# The Frenet–Serret frame and the geometric rotation of polarization

A round wire has a pair of degenerate transverse modes with two lobes each, the p-like doublet. We call the direction in which the lobes point the polarization of the mode. The derivation below shows that in a thin helical wire this direction rotates, per turn, by the solid angle enclosed by the path of the wire's tangent, modulo $2\pi$. Sections 2 to 5 establish the geometry, and Sections 6 to 8 derive the same rotation from the Schrödinger equation.

## 1. Premises and conventions

1. The axis of the wire is a smooth curve $\mathbf r(s)$, where $s$ is arc length. A prime denotes differentiation with respect to $s$. The curvature $\kappa$, defined below, is nonzero at every point.
2. Each cross-section perpendicular to the axis is a disc of radius $R$, with $\kappa R<1$. The wire does not intersect itself.
3. An electron is described by a scalar envelope function $\psi$ with a constant, isotropic effective mass $m^*$. Inside the wire $-(\hbar^2/2m^*)\nabla^2\psi=E\psi$, and on the wall $\psi=0$. The model contains no spin, applied field or scattering. The time dependence is $e^{-iEt/\hbar}$.
4. The wire is thin. We expand the wave equation in $R$ at a fixed axis curve and a fixed longitudinal wave number, keep the terms of order $R^{-2}$ and $R^0$, and drop those with positive powers of $R$.
5. All frames are right-handed. A rotation in the cross-section is positive when it follows the right-hand rule about the direction of increasing $s$.

## 2. The Frenet–Serret frame

Because $s$ is arc length, the tangent $\mathbf T=\mathbf r'$ is a unit vector. Differentiating $\mathbf T\cdot\mathbf T=1$ gives $\mathbf T\cdot\mathbf T'=0$, so $\mathbf T'$ lies in the cross-section. We define the curvature, the normal and the binormal by

$$\kappa=|\mathbf T'|,\qquad \mathbf N=\frac{\mathbf T'}{\kappa},\qquad \mathbf B=\mathbf T\times\mathbf N .$$

The three vectors $\mathbf T,\mathbf N,\mathbf B$ form an orthonormal frame. The scalar product of any two of them, $\mathbf X$ and $\mathbf Y$, is constant, and therefore $\mathbf X'\cdot\mathbf Y=-\mathbf X\cdot\mathbf Y'$. The matrix that expresses the derivatives in terms of the frame is thus antisymmetric and has three independent entries.

Two entries follow from the definitions: $\mathbf T'\cdot\mathbf N=\kappa$ and $\mathbf T'\cdot\mathbf B=0$. The third defines the torsion, $\tau=\mathbf N'\cdot\mathbf B$. Together they give the Frenet–Serret equations:

$$\mathbf T'=\kappa\mathbf N,\qquad \mathbf N'=-\kappa\mathbf T+\tau\mathbf B,\qquad \mathbf B'=-\tau\mathbf N. \tag{1}$$

Each of these has the form $\mathbf X'=\boldsymbol\omega\times\mathbf X$ with $\boldsymbol\omega=\tau\mathbf T+\kappa\mathbf B$. The curvature is therefore the rate at which the frame tilts about $\mathbf B$, and the torsion is the rate at which it spins about the axis of the wire. Both are angles per unit length.

## 3. The helix

Consider a helix of radius $a>0$ and pitch $2\pi c$, right-handed for $c>0$ and left-handed for $c<0$:

$$\mathbf r=(a\cos u,\;a\sin u,\;cu).$$

Since $|d\mathbf r/du|=L$ with $L=\sqrt{a^2+c^2}$, the arc length is $s=Lu$, and one turn has length $\ell=2\pi L$. Define an angle $\theta$ between $0$ and $\pi$ by

$$\cos\theta=\frac{c}{L},\qquad \sin\theta=\frac{a}{L}.$$

Differentiating the position gives

$$\mathbf T=(-\sin\theta\sin u,\;\sin\theta\cos u,\;\cos\theta), \tag{2}$$

so $\theta$ is the constant angle between the tangent and the $z$ axis. A second differentiation gives $\mathbf T'=(\sin\theta/L)(-\cos u,-\sin u,0)$. Its direction is $\mathbf N$, and the cross product supplies $\mathbf B$:

$$\mathbf N=(-\cos u,\;-\sin u,\;0),\qquad \mathbf B=(\cos\theta\sin u,\;-\cos\theta\cos u,\;\sin\theta).$$

The normal points horizontally toward the $z$ axis. The length of $\mathbf T'$ is $\sin\theta/L$. With $\mathbf N'=(\sin u,-\cos u,0)/L$ we also find $\mathbf N'\cdot\mathbf B=\cos\theta/L$. Hence

$$\kappa=\frac{a}{a^2+c^2},\qquad \tau=\frac{c}{a^2+c^2}. \tag{3}$$

Both are constant, and the sign of $\tau$ gives the handedness. All three frame vectors are periodic in $u$ with period $2\pi$. Two cross-sections separated by a whole number of turns are therefore parallel and carry the same frame, so directions in them can be compared directly.

## 4. Parallel transport of a transverse vector

Let $\mathbf v(s)$ be transverse, meaning $\mathbf v\cdot\mathbf T=0$. We call it parallel-transported if its derivative has no transverse component, so that $\mathbf v'=\lambda\mathbf T$ for some function $\lambda(s)$. Differentiating $\mathbf v\cdot\mathbf T=0$ gives $\lambda=-\mathbf v\cdot\mathbf T'$, and the transport law is

$$\mathbf v'=-(\mathbf v\cdot\mathbf T')\,\mathbf T. \tag{4}$$

If $\mathbf v$ and $\mathbf w$ both obey this law, then $(\mathbf v\cdot\mathbf w)'=0$, because each derivative lies along $\mathbf T$ and each vector is perpendicular to it. Parallel transport thus preserves lengths and angles.

Write a transverse unit vector in terms of its angle $\gamma$ from the Frenet normal:

$$\mathbf v=\cos\gamma\,\mathbf N+\sin\gamma\,\mathbf B .$$

Differentiating with (1) gives

$$\mathbf v'=(\gamma'+\tau)(-\sin\gamma\,\mathbf N+\cos\gamma\,\mathbf B)-\kappa\cos\gamma\,\mathbf T .$$

The first term is transverse and must vanish. Therefore

$$\gamma'=-\tau. \tag{5}$$

The Frenet frame spins about the tangent at the rate $+\tau$, and the transported vector turns relative to it at the opposite rate. Over one turn of the helix the accumulated angle is

$$\Delta\gamma=-\tau\ell=-\frac{2\pi c}{\sqrt{a^2+c^2}}=-2\pi\cos\theta. \tag{6}$$

Since the Frenet frame has returned to its initial orientation, $\Delta\gamma$ is also the angle by which $\mathbf v$ has rotated in the laboratory, modulo $2\pi$.

## 5. The rotation as a solid angle

As $s$ advances, the unit vector $\mathbf T$ traces a path on the unit sphere. Describe this path by a polar angle $\Theta(s)$ and an azimuth $\Phi(s)$. The cross-section of the wire is spanned by the spherical unit vectors

$$\mathbf e_\Theta=(\cos\Theta\cos\Phi,\;\cos\Theta\sin\Phi,\;-\sin\Theta),\qquad \mathbf e_\Phi=(-\sin\Phi,\;\cos\Phi,\;0),$$

which satisfy $\mathbf e_\Theta\times\mathbf e_\Phi=\mathbf T$. Direct differentiation gives $\mathbf e_\Theta'\cdot\mathbf e_\Phi=\Phi'\cos\Theta$. This is the spin rate of the pair about $\mathbf T$, and it takes the place of $\tau$ in the argument that led to (5). A transported vector $\mathbf v=\cos\beta\,\mathbf e_\Theta+\sin\beta\,\mathbf e_\Phi$ therefore obeys

$$\beta'=-\Phi'\cos\Theta .$$

Suppose that the path of $\mathbf T$ is a simple closed loop. Let $\Omega$ be the area of the region on its left, as seen from outside the sphere. Choose the polar axis so that the loop avoids both poles and the south pole lies outside this region. Around the loop $\Phi$ changes by $2\pi n_w$, with $n_w$ an integer, and so

$$\Delta\beta=-\oint\cos\Theta\,d\Phi=\oint(1-\cos\Theta)\,d\Phi-2\pi n_w .$$

The last integral is the circulation of the field $A_\Phi\mathbf e_\Phi$ with $A_\Phi=(1-\cos\Theta)/\sin\Theta$, which is smooth except at the south pole. On the unit sphere the radial component of its curl is

$$\frac{1}{\sin\Theta}\frac{\partial}{\partial\Theta}\left(\sin\Theta\,A_\Phi\right)=1 .$$

By Stokes' theorem the circulation equals the enclosed area $\Omega$, which is the solid angle of the loop. The basis $\mathbf e_\Theta,\mathbf e_\Phi$ returns to itself, so the vector has rotated by $\Omega$ modulo $2\pi$.

For the helix, (2) gives $\Theta=\theta$ and $\Phi=u+\pi/2$. The region on the left is the cap around the north pole, and

$$\Omega=\int_0^{2\pi}\!d\Phi\int_0^\theta\sin\Theta\,d\Theta=2\pi(1-\cos\theta),\qquad \Delta\gamma=\Omega-2\pi. \tag{7}$$

The angles $\Delta\gamma$ and $\Omega$ differ by one full revolution and describe the same final direction. Three consequences follow:

- For $a\to0$ at fixed $c>0$ the helix straightens and $\Omega\to0$. The Frenet normal still makes one revolution per pitch, and $\Delta\gamma\to-2\pi$ cancels that revolution.
- For $c\to0$ the axis becomes a plane circle, with $\tau\to0$ and $\Omega\to2\pi$. The vector returns unrotated.
- Replacing $c$ by $-c$ changes $\Omega$ into $4\pi-\Omega$. The mirror-image helix gives the opposite rotation.

## 6. The wave equation in tube coordinates

To solve the wave equation we need coordinates that follow the wire. If we label a point by $\mathbf x=\mathbf r+\xi\mathbf N+\eta\mathbf B$, then (1) gives

$$\partial_s\mathbf x=(1-\kappa\xi)\mathbf T-\tau\eta\,\mathbf N+\tau\xi\,\mathbf B .$$

The metric tensor then has the off-diagonal elements $g_{s\xi}=-\tau\eta$ and $g_{s\eta}=\tau\xi$. These come from the spin of the frame, and we remove them by using two parallel-transported vectors:

$$\mathbf e_1=\cos\gamma\,\mathbf N+\sin\gamma\,\mathbf B,\qquad \mathbf e_2=-\sin\gamma\,\mathbf N+\cos\gamma\,\mathbf B,\qquad \gamma(s)=-\int_0^s\tau(\tilde s)\,d\tilde s .$$

By (4), $\mathbf e_i'=-\kappa_i\mathbf T$, where $\kappa_1=\kappa\cos\gamma$ and $\kappa_2=-\kappa\sin\gamma$. With $\mathbf x=\mathbf r+q_1\mathbf e_1+q_2\mathbf e_2$ and the notation $\partial_i=\partial/\partial q_i$, the coordinate tangent vectors are

$$\partial_s\mathbf x=h\,\mathbf T,\qquad \partial_i\mathbf x=\mathbf e_i,\qquad h=1-\kappa_1q_1-\kappa_2q_2 .$$

They are mutually orthogonal, with scale factors $h$, $1$ and $1$. Since $\kappa_1^2+\kappa_2^2=\kappa^2$, premise 2 ensures $h\ge1-\kappa R>0$ throughout the wire. The volume element is $h\,ds\,dq_1dq_2$, and the Laplacian in orthogonal coordinates takes the form

$$\nabla^2\psi=\frac1h\,\partial_s\!\left(\frac1h\,\partial_s\psi\right)+\frac1h\sum_{i=1}^{2}\partial_i\left(h\,\partial_i\psi\right).$$

Substitute $\psi=h^{-1/2}\chi$, so that the probability element becomes $|\chi|^2\,ds\,dq_1dq_2$, and multiply the equation by $h^{1/2}$. In the transverse part we use $\partial_ih=-\kappa_i$ and $\partial_i^2h=0$. The first derivatives of $\chi$ cancel, leaving

$$h^{-1/2}\sum_i\partial_i\!\left[h\,\partial_i\!\left(h^{-1/2}\chi\right)\right]=\nabla_\perp^2\chi+\frac{\kappa^2}{4h^2}\chi ,$$

where $\nabla_\perp^2=\partial_1^2+\partial_2^2$. In the longitudinal part the product rule gives

$$h^{-1/2}\,\partial_s\!\left[h^{-1}\partial_s\!\left(h^{-1/2}\chi\right)\right]=\partial_s\!\left(\frac{\partial_s\chi}{h^2}\right)+\left(\frac{5h'^2}{4h^4}-\frac{h''}{2h^3}\right)\chi ,$$

with $h'$ and $h''$ taken at fixed $q_1$ and $q_2$.

Now apply premise 4. The quantities $h-1$, $h'$ and $h''$ are linear in $q_1$ and $q_2$, so they are of order $R$. The operator $\nabla_\perp^2$ is of order $R^{-2}$ and carries no factor of $h$. Keeping the orders $R^{-2}$ and $R^0$ amounts to setting $h=1$ in the two expressions above:

$$-\frac{\hbar^2}{2m^*}\left(\partial_s^2+\nabla_\perp^2+\frac{\kappa^2}{4}\right)\chi=E\chi. \tag{8}$$

The torsion does not appear in this equation. Because the cross-section is round, the wall is the same circle $q_1^2+q_2^2=R^2$ at every $s$, and the torsion is absent from the boundary condition as well. Equation (8) therefore separates into transverse and longitudinal problems.

## 7. The p-like doublet

Introduce polar coordinates by $q_1=\rho\cos\varphi$ and $q_2=\rho\sin\varphi$. For an angular dependence $\cos\varphi$ or $\sin\varphi$, the transverse eigenvalue problem is Bessel's equation of order one. The solution that is regular on the axis is $J_1$, and the wall condition places one of its zeros at $\rho=R$. With $j_{11}$ the first positive zero, the lowest such pair is

$$u_1=f(\rho)\cos\varphi,\qquad u_2=f(\rho)\sin\varphi,\qquad f(\rho)=\sqrt{\frac{2}{\pi}}\;\frac{J_1(j_{11}\rho/R)}{R\,J_2(j_{11})}.$$

These modes are orthonormal on the disc, because $\int_0^1J_1^2(j_{11}x)\,x\,dx=J_2^2(j_{11})/2$. They share the confinement energy

$$E_p=\frac{\hbar^2j_{11}^2}{2m^*R^2}.$$

Inserting $\chi=F_1(s)u_1+F_2(s)u_2$ into (8) and projecting onto each mode gives

$$-\frac{\hbar^2}{2m^*}F_i''+\left(E_p-\frac{\hbar^2\kappa^2}{8m^*}\right)F_i=EF_i,\qquad i=1,2. \tag{9}$$

The two amplitudes are uncoupled and obey the same equation. On a helix $\kappa$ is constant, so the general wave traveling toward increasing $s$ is $F_i=A_ie^{iks}$, with constants $A_i$, $k>0$ and

$$E=E_0+\frac{\hbar^2k^2}{2m^*},\qquad E_0=E_p-\frac{\hbar^2\kappa^2}{8m^*}.$$

Take $A_1$ and $A_2$ real with $A_1^2+A_2^2=1$, which we call linear polarization. With the radial unit vector $\hat{\boldsymbol\rho}=\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2$, the wave is

$$\chi=e^{iks}f(\rho)\,\mathbf v\cdot\hat{\boldsymbol\rho},\qquad \mathbf v=A_1\mathbf e_1+A_2\mathbf e_2 .$$

Its lobes point along $\pm\mathbf v$, and its nodal line is perpendicular to $\mathbf v$. The vector $\mathbf v$ has constant components in a parallel-transported frame, so it is itself parallel-transported. Equations (5) to (7) then give the main result.

**Under premises 1 to 5, the polarization of the doublet turns at the rate $-\tau$ relative to the Frenet normal. Per turn of the helix it rotates about the tangent by**

$$\Omega=2\pi\left(1-\frac{c}{\sqrt{a^2+c^2}}\right)\pmod{2\pi}. \tag{10}$$

This angle is fixed by the ratio $c/a$ and is independent of $m^*$, $R$ and $k$.

How does the rotation per turn depend on the shape of the helix? The plot shows $\Omega$ from (10) and $\Delta\gamma$ from (6) against $c/a$: the curves lie one full revolution apart, $\Delta\gamma$ changes sign with the handedness at $c=0$, and $\Omega$ falls toward zero as a right-handed helix straightens. The vertical line marks the helix of Section 9, with $c/a$ = 1.33 and a rotation of 72.0°.

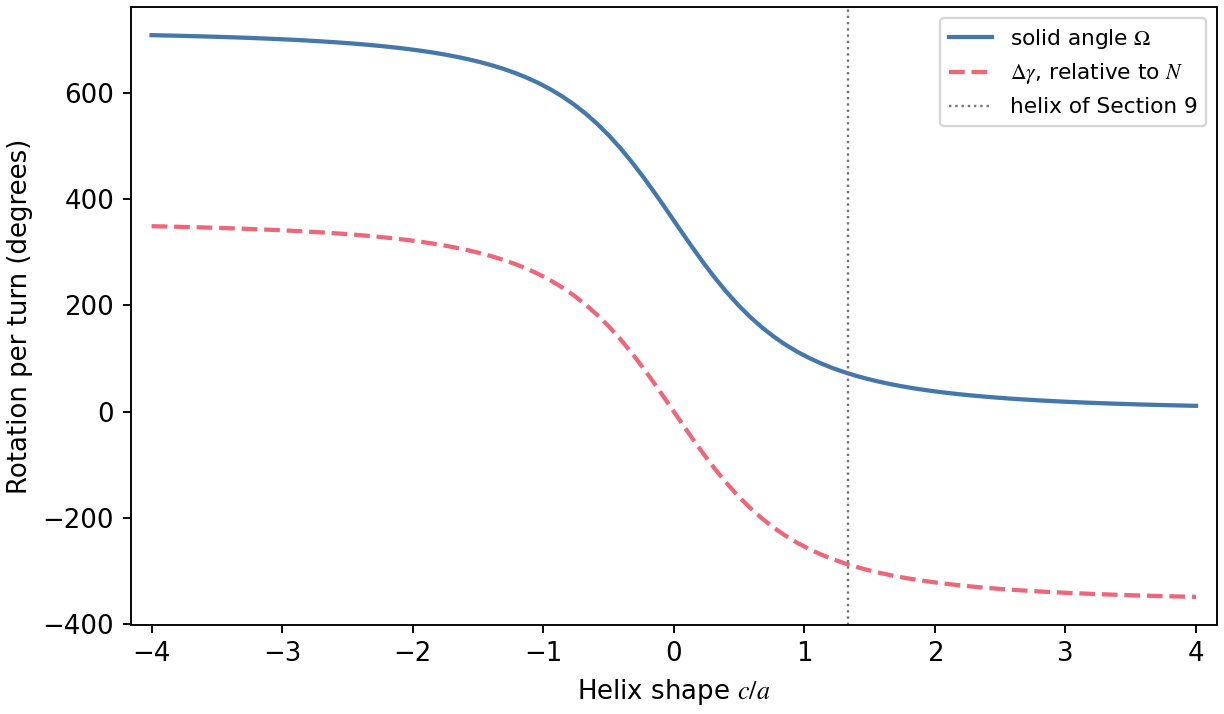

By the orthonormality of $u_1$ and $u_2$, the overlap of two transverse modes with polarizations $\mathbf v$ and $\mathbf w$ is $\mathbf v\cdot\mathbf w$. A wave polarized along $\mathbf N$ at $s=0$ therefore has, after $n$ turns, the following probability fractions in the modes along $\mathbf N$ and $\mathbf B$:

$$P_N=\cos^2(n\Omega),\qquad P_B=\sin^2(n\Omega). \tag{11}$$

## 8. The same rotation in the Frenet frame

Write the amplitude vector in both bases, $F_1\mathbf e_1+F_2\mathbf e_2=F_N\mathbf N+F_B\mathbf B$. The transverse part of its derivative is $F_1'\mathbf e_1+F_2'\mathbf e_2$ on the left. By (1), it is $(F_N'-\tau F_B)\mathbf N+(F_B'+\tau F_N)\mathbf B$ on the right. For the column $(F_N,F_B)$, the derivative in (9) is thus replaced by

$$D=\frac{d}{ds}+\tau\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

The matrix has eigenvectors $(1,i\sigma)$ with eigenvalues $-i\sigma$, where $\sigma=\pm1$. These circular modes vary as $\xi+i\sigma\eta$ around the axis and carry angular momentum $\sigma\hbar$ about the tangent. On a wave $(1,i\sigma)e^{iKs}$, the operator $D$ acts as multiplication by $i(K-\sigma\tau)$, which gives

$$E_\sigma(K)=E_0+\frac{\hbar^2(K-\sigma\tau)^2}{2m^*},\qquad E_-(K)-E_+(K)=\frac{2\hbar^2K\tau}{m^*}. \tag{12}$$

In terms of the Frenet-frame wave number $K$, the doublet consists of two parabolas displaced by $\pm\tau$. At a common energy the forward waves have $K=k+\sigma\tau$, and their equal superposition is

$$\frac12\begin{pmatrix}1\\i\end{pmatrix}e^{i(k+\tau)s}+\frac12\begin{pmatrix}1\\-i\end{pmatrix}e^{i(k-\tau)s}=e^{iks}\begin{pmatrix}\cos\tau s\\-\sin\tau s\end{pmatrix}.$$

This is a linear polarization at the angle $\gamma=-\tau s$, in agreement with (5). Over one turn each circular mode acquires the propagation factor $e^{ik\ell}$ and the additional geometric factor $e^{i\sigma\tau\ell}=e^{-i\sigma\Omega}$.

## 9. Numerical illustration

Take a model semiconductor nanowire whose conduction band has an assumed effective mass of 0.1 times the free-electron mass. The wire has radius $R$ = 5 nm and forms a right-handed helix with $a$ = 60 nm and $c$ = 80 nm. The electron travels in the doublet with longitudinal kinetic energy $E-E_0$ = 5 meV. All results below belong to this model.

**Geometry.** The pitch is 503 nm, and one turn contains $\ell$ = 628 nm of wire. Equation (3) gives $\kappa$ = 0.00600 nm⁻¹ and $\tau$ = 0.00800 nm⁻¹. The product $\kappa R$ is 0.030, below 1 as premise 2 requires. The tangent has $\cos\theta$ = 0.800, so $\theta$ = 36.9°.

**Energies.** With $j_{11}$ = 3.832, the confinement energy is $E_p$ = 224 meV. The curvature term lowers both members of the doublet by 0.00343 meV. The wave number is $k$ = 0.115 nm⁻¹, and at $K=k$ the two branches in (12) are separated by 1.40 meV.

**Rotation.** Over one turn the polarization moves by $\Delta\gamma$ = -288.0° relative to the Frenet normal. The tangent encloses the solid angle $\Omega$ = 1.26 sr, which corresponds to the equivalent rotation of +72.0°. For a wave that starts polarized along $\mathbf N$, equations (10) and (11) give:

| Turns $n$ | Wire length (nm) | Rotation $n\Omega$ (degrees) | $P_N$ | $P_B$ |
|---|---|---|---|---|
| 1 | 628 | 72 | 0.095 | 0.905 |
| 2 | 1257 | 144 | 0.655 | 0.345 |
| 3 | 1885 | 216 | 0.655 | 0.345 |
| 4 | 2513 | 288 | 0.095 | 0.905 |
| 5 | 3142 | 360 | 1.000 | 0 |

A single turn transfers 90.5% of the probability into the orthogonal member of the doublet, and five turns restore the initial polarization.